Dear Miriam,

Elastic scattering from randomly placed neutral impurities relaxes each angular harmonic of the carrier distribution at its own rate,
\begin{equation}
\frac{1}{\tau_l}=\int W(\cos\theta)\,[1-P_l(\cos\theta)]\,d\Omega
=2\pi\int_{-1}^{1}W(\mu)\,[1-P_l(\mu)]\,d\mu ,
\label{eq:result}
\end{equation}
and harmonics of different degree or order do not mix. Here $\theta$ is the angle between the directions of motion before and after a collision, $\mu=\cos\theta$, and $P_l$ is the Legendre polynomial with $P_l(1)=1$. The kernel $W(\mu)\ge 0$ is the scattering rate per unit solid angle of final direction, in s$^{-1}$\,sr$^{-1}$. Below are two proofs, the premises of each, and a worked case for a Boltzmann solver.

\section*{The collision term on one energy shell}

For your doped germanium at low temperature I use a model semiconductor: one spherical band, with energy $\varepsilon(k)$ increasing in $k=|\mathbf k|$, and fixed neutral impurities that stay in their ground state. A collision then changes the direction of the wavevector and keeps its length. Spin is left out. Let $S(\mathbf k,\mathbf k')$ be the transition rate from $\mathbf k$ to $\mathbf k'$ per unit volume of $\mathbf k'$ space. Rotational invariance and energy conservation give it the form
\begin{equation}
S(\mathbf k,\mathbf k')=s(k,\mathbf n\cdot\mathbf n')\,\delta\big(\varepsilon(k')-\varepsilon(k)\big),
\end{equation}
where $\mathbf n=\mathbf k/k$ and $\mathbf n'=\mathbf k'/k'$. This form is unchanged when the two states are exchanged. The balance of scattering in and out, with Pauli blocking included, therefore contains
\begin{equation}
f'(1-f)-f(1-f')=f'-f ,
\end{equation}
with $f=f(\mathbf k)$ and $f'=f(\mathbf k')$. The blocking factors cancel, and the collision term is linear in $f$ at any filling.

The radial integral removes the delta function:
\begin{equation}
\int_0^\infty k'^2\,\delta\big(\varepsilon(k')-\varepsilon(k)\big)\,dk'=\frac{k^2}{\hbar v},
\qquad \hbar v=\frac{d\varepsilon}{dk}.
\end{equation}
With $W=s\,k^2/(\hbar v)$, the collision term on a shell of fixed energy is
\begin{equation}
(Cf)(\mathbf n)=\int W(\mathbf n\cdot\mathbf n')\,[f(\mathbf n')-f(\mathbf n)]\,d\Omega' .
\label{eq:C}
\end{equation}
The energy is now a label, and I do not write it.

The harmonics $Y_{lm}$ are the orthonormal complex ones, with the Condon--Shortley phase. Those of degree $l$ span the homogeneous harmonic polynomials of degree $l$, restricted to the unit sphere. A rotation leaves both the degree and the Laplace equation unchanged, so it maps this space onto itself. What has to be shown is
\begin{equation}
CY_{lm}=-\frac{1}{\tau_l}\,Y_{lm},
\label{eq:eigen}
\end{equation}
with the rate of equation \eqref{eq:result}.

\section*{First derivation: expand the kernel}

This route resolves the kernel itself into harmonics and then uses their orthogonality. Let $W$ be square integrable on $[-1,1]$. Its Legendre series is
\begin{equation}
W(\mu)=\sum_{l=0}^{\infty}\frac{2l+1}{4\pi}\,w_l\,P_l(\mu),\qquad
w_l=2\pi\int_{-1}^{1}W(\mu)P_l(\mu)\,d\mu .
\label{eq:series}
\end{equation}
The coefficient follows from $\int_{-1}^{1}P_lP_{l'}\,d\mu=2\delta_{ll'}/(2l+1)$.

Next, $P_l(\mathbf n\cdot\mathbf n')$ has to be separated into a function of $\mathbf n$ and a function of $\mathbf n'$. Consider the sum
\begin{equation}
\Sigma_l(\mathbf n,\mathbf n')=\sum_{m=-l}^{l}Y_{lm}(\mathbf n)\,Y_{lm}^*(\mathbf n') .
\end{equation}
Under a rotation $R$, the functions $Y_{lm}(R\mathbf n)$ are linear combinations of the $Y_{lm'}(\mathbf n)$ with the same $l$. The rotated set is again orthonormal, so the matrix of coefficients is unitary, and a unitary matrix drops out of $\Sigma_l$. Hence $\Sigma_l(R\mathbf n,R\mathbf n')=\Sigma_l(\mathbf n,\mathbf n')$.

Choose $R$ so that it carries $\mathbf n'$ to the polar axis. On that axis each $Y_{lm}$ with $m\neq0$ vanishes, and $Y_{l0}$ equals $\sqrt{(2l+1)/4\pi}$. At polar angle $\theta$ the remaining function is $Y_{l0}=\sqrt{(2l+1)/4\pi}\,P_l(\cos\theta)$. The product of the two factors gives the addition theorem,
\begin{equation}
\sum_{m=-l}^{l}Y_{lm}(\mathbf n)\,Y_{lm}^*(\mathbf n')=\frac{2l+1}{4\pi}\,P_l(\mathbf n\cdot\mathbf n') .
\label{eq:addition}
\end{equation}
Insert it into the series \eqref{eq:series}:
\begin{equation}
W(\mathbf n\cdot\mathbf n')=\sum_{l'm'}w_{l'}\,Y_{l'm'}(\mathbf n)\,Y_{l'm'}^*(\mathbf n') .
\end{equation}

For fixed $\mathbf n$ this series converges in the mean-square sense over $\mathbf n'$, because $\int W^2\,d\Omega'=2\pi\int_{-1}^{1}W^2\,d\mu$ is finite. By the Cauchy--Schwarz inequality it may be multiplied by $Y_{lm}(\mathbf n')$ and integrated term by term. Orthonormality leaves one term:
\begin{equation}
\int W(\mathbf n\cdot\mathbf n')\,Y_{lm}(\mathbf n')\,d\Omega'=w_l\,Y_{lm}(\mathbf n).
\label{eq:gain}
\end{equation}
This is the scattering-in part. The scattering-out part multiplies $Y_{lm}(\mathbf n)$ by the total rate,
\begin{equation}
\Gamma=\int W\,d\Omega=2\pi\int_{-1}^{1}W(\mu)\,d\mu=w_0 .
\end{equation}
Their difference is
\begin{equation}
CY_{lm}=(w_l-w_0)\,Y_{lm},\qquad
\frac1{\tau_l}=w_0-w_l=2\pi\int_{-1}^{1}W(\mu)\,[1-P_l(\mu)]\,d\mu ,
\end{equation}
which is equation \eqref{eq:eigen} with the stated rate.

\section*{Second derivation: average over a circle}

This route leaves the kernel unexpanded. It asks what a carrier moving along $\mathbf n$ sees on the circle of directions at a fixed scattering angle. All points of that circle carry the same weight $W(\cos\theta)$, so the collision term needs the average of the harmonic over the circle.

Let $Y$ be any harmonic of degree $l$. It is smooth and satisfies $\Delta_SY=-l(l+1)Y$, where $\Delta_S$ is the angular part of the Laplacian. Since $\Delta_S$ has the same form about every axis, take $\mathbf n$ as the polar axis, with angles $\theta$ and $\varphi$ about it:
\begin{equation}
\frac{1}{\sin\theta}\frac{\partial}{\partial\theta}\left(\sin\theta\,\frac{\partial Y}{\partial\theta}\right)
+\frac{1}{\sin^2\theta}\frac{\partial^2Y}{\partial\varphi^2}+l(l+1)\,Y=0 .
\end{equation}
Define the circle average
\begin{equation}
M(\theta)=\frac1{2\pi}\int_0^{2\pi}Y(\theta,\varphi)\,d\varphi .
\end{equation}
Average the differential equation over $\varphi$. The second term integrates to the change of $\partial Y/\partial\varphi$ around a closed circle, which is zero. In the variable $\mu=\cos\theta$, what remains is Legendre's equation,
\begin{equation}
\frac{d}{d\mu}\left[(1-\mu^2)\frac{dM}{d\mu}\right]+l(l+1)\,M=0 .
\label{eq:legendre}
\end{equation}
Of its two independent solutions one is $P_l$, and the other diverges logarithmically at $\mu=1$. The average of a smooth function is finite there, so $M$ is a multiple of $P_l$. At $\theta=0$ the circle shrinks to the point $\mathbf n$, which fixes the multiple:
\begin{equation}
M(\theta)=Y(\mathbf n)\,P_l(\cos\theta).
\label{eq:mean}
\end{equation}

Now write the collision term in the same coordinates and do the azimuthal integral first:
\begin{equation}
(CY)(\mathbf n)=2\pi\int_0^\pi W(\cos\theta)\,[M(\theta)-Y(\mathbf n)]\sin\theta\,d\theta
=-Y(\mathbf n)\,2\pi\int_{-1}^{1}W(\mu)\,[1-P_l(\mu)]\,d\mu .
\end{equation}
The factor multiplying $-Y(\mathbf n)$ is $1/\tau_l$. It contains no order $m$ because the argument held for any harmonic of degree $l$. The Legendre polynomial thus has a direct meaning: it is the fraction of a harmonic that survives, on average, a deflection through $\theta$.

\section*{What each route assumes}

Both routes need the reduction to equation \eqref{eq:C}: elastic collisions, a spherical band, and a rate that depends on the two directions through their angle alone. Beyond that they differ.

The first route assumes that $W$ is square integrable. It uses the completeness of the Legendre polynomials, the unitarity of rotations within one degree, and orthonormality. It splits the collision term into scattering in and scattering out, so it also needs a finite total rate; square integrability on a finite interval supplies this.

The second route assumes that harmonics are smooth eigenfunctions of $\Delta_S$ and uses the regular solution of Legendre's equation. It needs neither the addition theorem nor an expansion of $W$. With the azimuthal integral done first, scattering in and out stay together, and a weaker condition on the kernel suffices. Setting $\mu=1$ in equation \eqref{eq:legendre} with $M=P_l$ gives $P_l'(1)=l(l+1)/2$, so $1-P_l$ vanishes linearly in $1-\mu$. The rates are then finite whenever
\begin{equation}
\int_{-1}^{1}W(\mu)\,(1-\mu)\,d\mu<\infty .
\end{equation}

A kernel that separates the two sets of premises is $W=c\,(1-\mu)^{-3/2}$ with constant $c>0$. Its total rate diverges at small angles, so the first route cannot start. The second gives
\begin{equation}
\frac1{\tau_1}=4\sqrt2\,\pi c,\qquad \frac1{\tau_2}=8\sqrt2\,\pi c .
\end{equation}

\section*{Consequences for the distribution}

Take a $W$ with finite total rate, and let collisions act alone, without fields or gradients. Project $\partial f/\partial t=Cf$ onto a harmonic, with amplitude $a_{lm}=\int Y_{lm}^*f\,d\Omega$. Because $f$ is bounded and $W(\mathbf n\cdot\mathbf n')$ is symmetric, the names $\mathbf n$ and $\mathbf n'$ may be exchanged in the scattering-in term. This moves $C$ from $f$ onto $Y_{lm}^*$, which is also a harmonic of degree $l$, and therefore
\begin{equation}
\frac{da_{lm}}{dt}=-\frac{a_{lm}}{\tau_l},\qquad a_{lm}(t)=a_{lm}(0)\,e^{-t/\tau_l}.
\end{equation}

For $l=0$ the bracket $1-P_0$ is zero and so is the rate: elastic collisions conserve the number of carriers on each shell. The current carried by a shell is proportional to $\int\mathbf n f\,d\Omega$. The components of $\mathbf n$ are harmonics of degree one, so the current decays at the rate $1/\tau_1$.

For isotropic scattering, $W=W_0$, orthogonality of $P_l$ to $P_0$ gives
\begin{equation}
\frac1{\tau_0}=0,\qquad \frac1{\tau_l}=4\pi W_0=\Gamma\quad(l\ge1).
\label{eq:iso}
\end{equation}
One isotropic collision erases every angular structure except the mean, whatever its degree.

The converse holds for square-integrable kernels. Suppose that all rates with $l\ge1$ equal one value $g$. Then $w_l=\Gamma-g$ for all $l\ge1$. The series \eqref{eq:series} also gives
\begin{equation}
\int_{-1}^{1}W^2\,d\mu=\frac{1}{8\pi^2}\sum_{l=0}^{\infty}(2l+1)\,w_l^2 .
\end{equation}
The left side is finite, so the constant $\Gamma-g$ must vanish. All coefficients beyond $w_0$ are then zero, and $W$ is isotropic.

\section*{A neutral-impurity model with two partial waves}

Let the impurities have density $N$ and scatter independently, so that $W=Nv\,|A(\mu)|^2$ with scattering amplitude $A$. Keep the partial waves of angular momentum 0 and 1, with phase shifts $\delta_0$ and $\delta_1$:
\begin{equation}
A(\mu)=\frac1k\left(e^{i\delta_0}\sin\delta_0+3e^{i\delta_1}\sin\delta_1\,\mu\right).
\end{equation}
The partial-wave index belongs to the quantum amplitude, and the index $l$ of $\tau_l$ belongs to the classical distribution. With $s_0=\sin\delta_0$, $s_1=\sin\delta_1$ and $q=\cos(\delta_0-\delta_1)$, squaring gives
\begin{equation}
W(\mu)=\frac{Nv}{k^2}\left(s_0^2+6s_0s_1q\,\mu+9s_1^2\mu^2\right).
\label{eq:W2}
\end{equation}

Three integrals are needed. The average of $\mu^2$ over $[-1,1]$ is $1/3$, which gives the total rate. For $l=1$ the linear term contributes through $\int\mu^2\,d\mu=2/3$. For $l=2$ the quadratic term contributes through $\int\mu^2P_2\,d\mu=4/15$. With $\gamma=4\pi Nv/k^2$ the rates are
\begin{align}
\Gamma&=\gamma\,(s_0^2+3s_1^2),\\
1/\tau_1&=\gamma\,(s_0^2+3s_1^2-2s_0s_1q),\\
1/\tau_2&=\gamma\,(s_0^2+\tfrac95s_1^2),\\
1/\tau_l&=\Gamma\qquad(l\ge3).
\end{align}
The last line follows because $W$ has degree two in $\mu$ and is orthogonal to every $P_l$ of higher degree.

For $s_1=0$ the isotropic result \eqref{eq:iso} returns. The interference term changes the decay of the current and leaves the total rate alone. If $\delta_0-\delta_1=\pi/2$, the interference vanishes and $1/\tau_1=\Gamma$, although $W$ still depends on angle whenever $s_1\neq0$. Equality of the current relaxation rate and the total rate therefore does not prove isotropic scattering; in this model $1/\tau_2$ reveals the difference.

The plot below shows the rates divided by $\Gamma$ as $\delta_1$ varies, with $\delta_0$ held at an assumed value of 0.8 radians. All the rates with $l\ge1$ meet at $\delta_1=0$, where scattering is isotropic. At the marked phase shift, $\delta_1=$ −0.771 radians, $1/\tau_1$ equals $\Gamma$ again, but $1/\tau_2$ lies clearly below it.

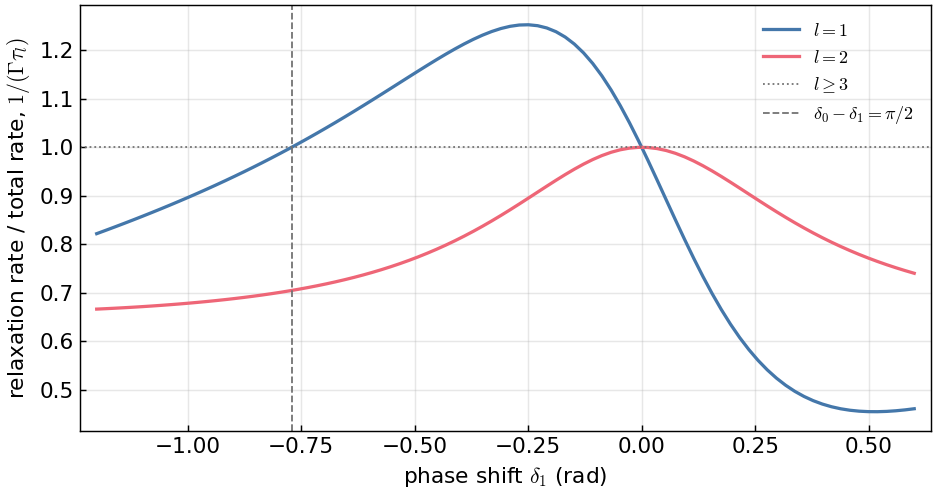

For numbers, take a parabolic band with an assumed mass of 0.2 free-electron masses, and a shell at $\varepsilon=k_BT$ with $T=$ 10 K. The impurity density is 10¹⁵ cm$^{-3}$. The phase shifts on this shell are assumed to be $\delta_0=$ 0.8 and $\delta_1=$ 0.1 radians. These rates belong to the model, not to germanium:

\begin{center}
\begin{tabular}{lll}
degree $l$ & $1/\tau_l$ in ns$^{-1}$ & $\tau_l$ in ps\\
\hline
0 & 0 & infinite\\
1 & 47.0 & 21.3\\
2 & 57.6 & 17.4\\
3 and higher & 58.9 & 17.0
\end{tabular}
\end{center}

The current lives longest among the decaying harmonics. Here $s_0s_1q$ is positive, so the kernel favours forward directions, and a forward deflection preserves part of the current.

\section*{What a solver makes of these rates}

In a harmonic expansion the collision matrix on each shell is diagonal, with entries $-1/\tau_l$. An explicit Euler step $\Delta t$ for collisions alone multiplies an amplitude by $1-\Delta t/\tau_l$. The magnitude of this factor stays at or below one when $\Delta t\le2\tau_l$. The largest rate in the table is $\Gamma$, so the step limit on the tabulated shell is $2/\Gamma=$ 34.0 ps.

The rates themselves may be computed by Gauss--Legendre quadrature in $\mu$. A rule with $Q$ nodes integrates polynomials up to degree $2Q-1$ without quadrature error. For the kernel \eqref{eq:W2} and $l\ge1$ the integrand has degree at most $l+2$, so the rule reproduces $1/\tau_l$ if $l\le2Q-3$. For $l=0$ the integrand is zero at every node, and carrier conservation survives any choice of $Q$.

Two nodes show what happens beyond that bound. They lie at $\mu=\pm1/\sqrt3$ and have unit weights. The rule reproduces $1/\tau_1$. But $P_2$ vanishes at both nodes, so the rule returns $\Gamma$ in place of $1/\tau_2$. The error is
\begin{equation}
\Gamma-\frac1{\tau_2}=\frac65\,\gamma\,s_1^2 ,
\end{equation}
which is 2.25\% of the correct rate on the tabulated shell. A solver with this rule passes a test on the current and still relaxes the second harmonic too fast. Three nodes remove the error for all degrees up to $l=3$.

Yours,

Anton